Coherent spinodal and lattice pulling in GaInP-type layers

An alloy layer that shares the in-plane lattice of its substrate pays elastic energy for each departure from the lattice-matched composition. This page derives two consequences: a lower spinodal temperature, and a layer composition pulled toward lattice match during growth from a liquid.

1. Premises and conventions

The layer is InₓGa₁₋ₓP, with x the fraction of group-III sites held by In. One mole means one mole of formula units, hence one mole of group-III sites.

(a) The stress-free solid is a regular solution with random site occupation:

g(x) = x g_InP + (1−x) g_GaP + Ω x(1−x) + RT [x ln x + (1−x) ln(1−x)].

Here g is the molar Gibbs energy and Ω does not depend on x or T. Primes denote d/dx at fixed T.

(b) The substrate is thick and rigid, its surface is a (001) plane, and no misfit dislocations form. The composition varies along the surface normal z only.

(c) At the growth temperature the stress-free lattice parameter a(x) equals that of the substrate at x = x_m. The rate η = d ln a/dx is constant, and strains are small. The in-plane strain is then

ε = −η(x − x_m), with tension positive.

(d) Elasticity is linear and cubic. The elastic constants C₁₁ and C₁₂ and the molar volume V_m do not depend on x. Stress is counted from the ambient pressure.

(e) Energies of composition gradients and of surfaces are left out.

2. Elastic energy of the coherent layer

Mechanical equilibrium requires dσ_zz/dz = 0. The top surface is free, so σ_zz = 0 at every depth. With ε_xx = ε_yy = ε, Hooke's law gives

0 = C₁₁ ε_zz + 2C₁₂ ε, so ε_zz = −(2C₁₂/C₁₁) ε.

The in-plane stress is

σ = (C₁₁ + C₁₂) ε + C₁₂ ε_zz = M ε, with M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

M is the biaxial modulus. Two in-plane directions carry stress and the normal direction contributes no work, so the energy density is ½(σε + σε) = Mε². Multiplying by V_m and inserting ε gives the energy per mole:

e(x) = η² M V_m (x − x_m)².

The molar free energy of the coherent layer is therefore

φ(x) = g(x) + η² M V_m (x − x_m)².

Its second derivative is

φ'' = g'' + κ, with κ = 2η² M V_m.

The factor 2 comes from differentiating the square twice. The sign of η drops out.

3. Coherent spinodal

Let a layer of uniform composition x split into thin sublayers of compositions x + δ and x − δ, in equal amounts. All sublayers keep the in-plane lattice of the substrate, so each has the energy φ of its own composition. The change per mole is

½[φ(x+δ) + φ(x−δ)] − φ(x) = ½ φ''(x) δ² + terms of order δ⁴.

A small split lowers the free energy if φ'' < 0. The coherent spinodal is the boundary φ'' = 0.

Differentiating the regular solution twice gives

g'' = RT/[x(1−x)] − 2Ω.

The condition g'' + κ = 0 becomes

RT/[x(1−x)] = 2(Ω − η² M V_m),

T_s(x) = 2x(1−x)(Ω − η² M V_m)/R.

Since x(1−x) = ¼ − (x − ½)², the largest value lies at x = ½ when Ω > η² M V_m:

T_c = (Ω − η² M V_m)/(2R).

Setting η = 0 recovers the stress-free value Ω/(2R).

The lattice-matched composition x_m is absent from T_c. The reason follows from expanding the square:

η² M V_m (x − x_m)² = −η² M V_m x(1−x) + η² M V_m (1 − 2x_m) x + η² M V_m x_m².

The last two terms are linear in x and constant. At fixed mean composition they add the same energy to the split and the uniform layer. What remains is a regular solution with the effective parameter

Ω_eff = Ω − η² M V_m.

If Ω_eff ≤ 0, then φ'' > 0 at every x between 0 and 1 and every T > 0. The function φ is then strictly convex, and no split into coherent sublayers, small or large, lowers the free energy.

4. Exchange equilibrium with the liquid

During growth the layer can exchange In and Ga with the liquid. Let μ_In, μ_Ga and μ_P be the chemical potentials in the liquid, and let Δμ = μ_In − μ_Ga.

Per mole of solid being deposited, move dx moles of In from the liquid to the solid and dx moles of Ga back. The in-plane size of the layer is fixed, so the in-plane stress does no work on the surroundings. The free energy changes by

φ'(x) dx − Δμ dx.

Equilibrium requires φ'(x) = Δμ. It is a minimum if φ'' > 0.

Deposition of whole formula units adds a second condition:

φ(x) = x μ_In + (1−x) μ_Ga + μ_P.

At fixed temperature and pressure a liquid of In, Ga and P has two independent composition variables. The premise for the comparison below is that Δμ is the same for the stress-free and the coherent layer, while the remaining freedom of the liquid satisfies the second condition in each case.

5. Lattice pulling

Let x₀ be the composition that a stress-free layer would take:

g'(x₀) = Δμ.

The coherent layer obeys

g'(x) + κ(x − x_m) = Δμ.

Subtracting the first equation from the second gives

g'(x) − g'(x₀) + κ(x − x_m) = 0. (A)

Now replace g' by its tangent at x₀, so that g'(x) − g'(x₀) = g''(x − x₀) with g'' taken at x₀. Writing x − x₀ = (x − x_m) − (x₀ − x_m) turns (A) into

(g'' + κ)(x − x_m) = g'' (x₀ − x_m),

and therefore

x − x_m = (x₀ − x_m) · g''/(g'' + κ).

For g'' > 0 and η ≠ 0 the factor lies between 0 and 1. The coherent layer then stays on the same side of x_m as the stress-free layer, but closer to it. A small g'' means that the chemical free energy resists a composition change weakly, and the pull is then strong.

6. Numerical illustration: a GaInP-type layer on a GaAs-type substrate

The growth temperature is 1050 K. All material parameters here are assumed, so the results belong to this model:

• interaction parameter Ω = 14 kJ/mol
• lattice rate η = 0.07
• elastic constants C₁₁ = 120 GPa and C₁₂ = 55 GPa
• cubic cell edge a = 0.57 nm, with four formula units per cell
• lattice-matched composition x_m = 0.48
• stress-free composition x₀ = 0.53

Step 1, elastic term. The biaxial modulus is M = 125 GPa. The molar volume is V_m = N_A a³/4 = 27.9 cm³/mol. These give η² M V_m = 17.0 kJ/mol and κ = 34.0 kJ/mol.

Step 2, spinodal. The stress-free critical temperature is Ω/(2R) = 842 K, below the growth temperature. With coherency, Ω_eff = −3.02 kJ/mol. The expression for T_c gives −182 K. This negative value means that the coherent model layer has no spinodal at any positive temperature.

Step 3, pulling. At x₀ the chemical curvature is g'' = 7.05 kJ/mol. The pulling factor is

g''/(g'' + κ) = 0.172.

The stress-free offset x₀ − x_m = 0.0500 shrinks to x − x_m = 0.00858, so the coherent layer grows with x = 0.4886.

Step 4, check of the tangent. Solving (A) numerically with the full logarithms gives x − x_m = 0.00848. The tangent result agrees with it within 2 percent.

Step 4 is repeated in the figure for other stress-free compositions x₀, with T = 1050 K, Ω = 14 kJ/mol, κ = 34.0 kJ/mol and x_m = 0.48 held fixed. On both sides of x_m the coherent layer lies closer to lattice match than the stress-free layer. The tangent follows the full solution of (A) near x_m, but far from it the tangent underestimates the pull.

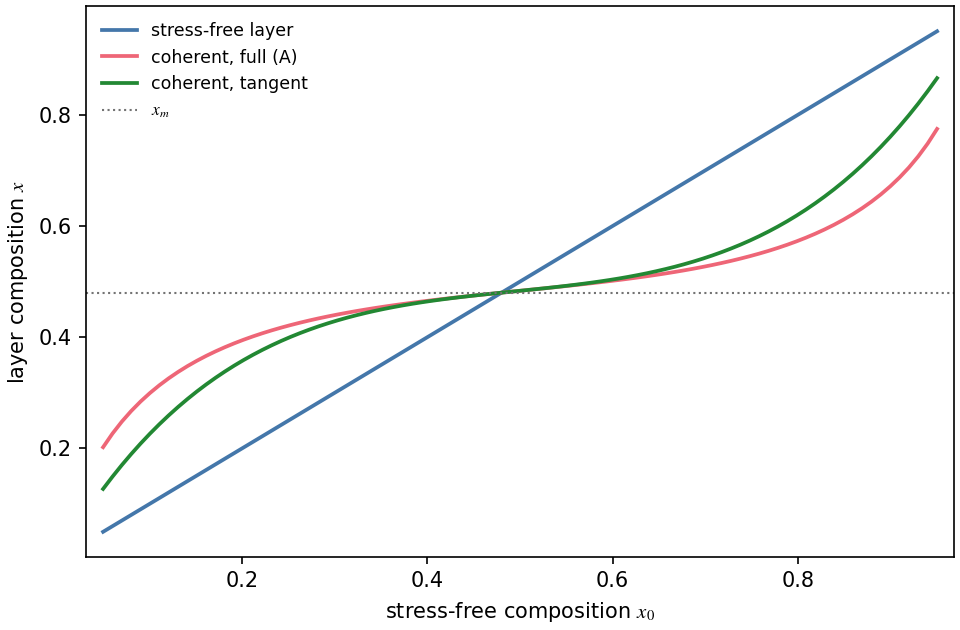

Step 5, misfit. The stress-free layer would differ from the substrate in lattice parameter by η(x₀ − x_m) = 0.350 percent. For the composition that grows coherently, the difference in stress-free lattice parameter is η(x − x_m) = 0.0600 percent. The positive sign means that the layer is under in-plane compression.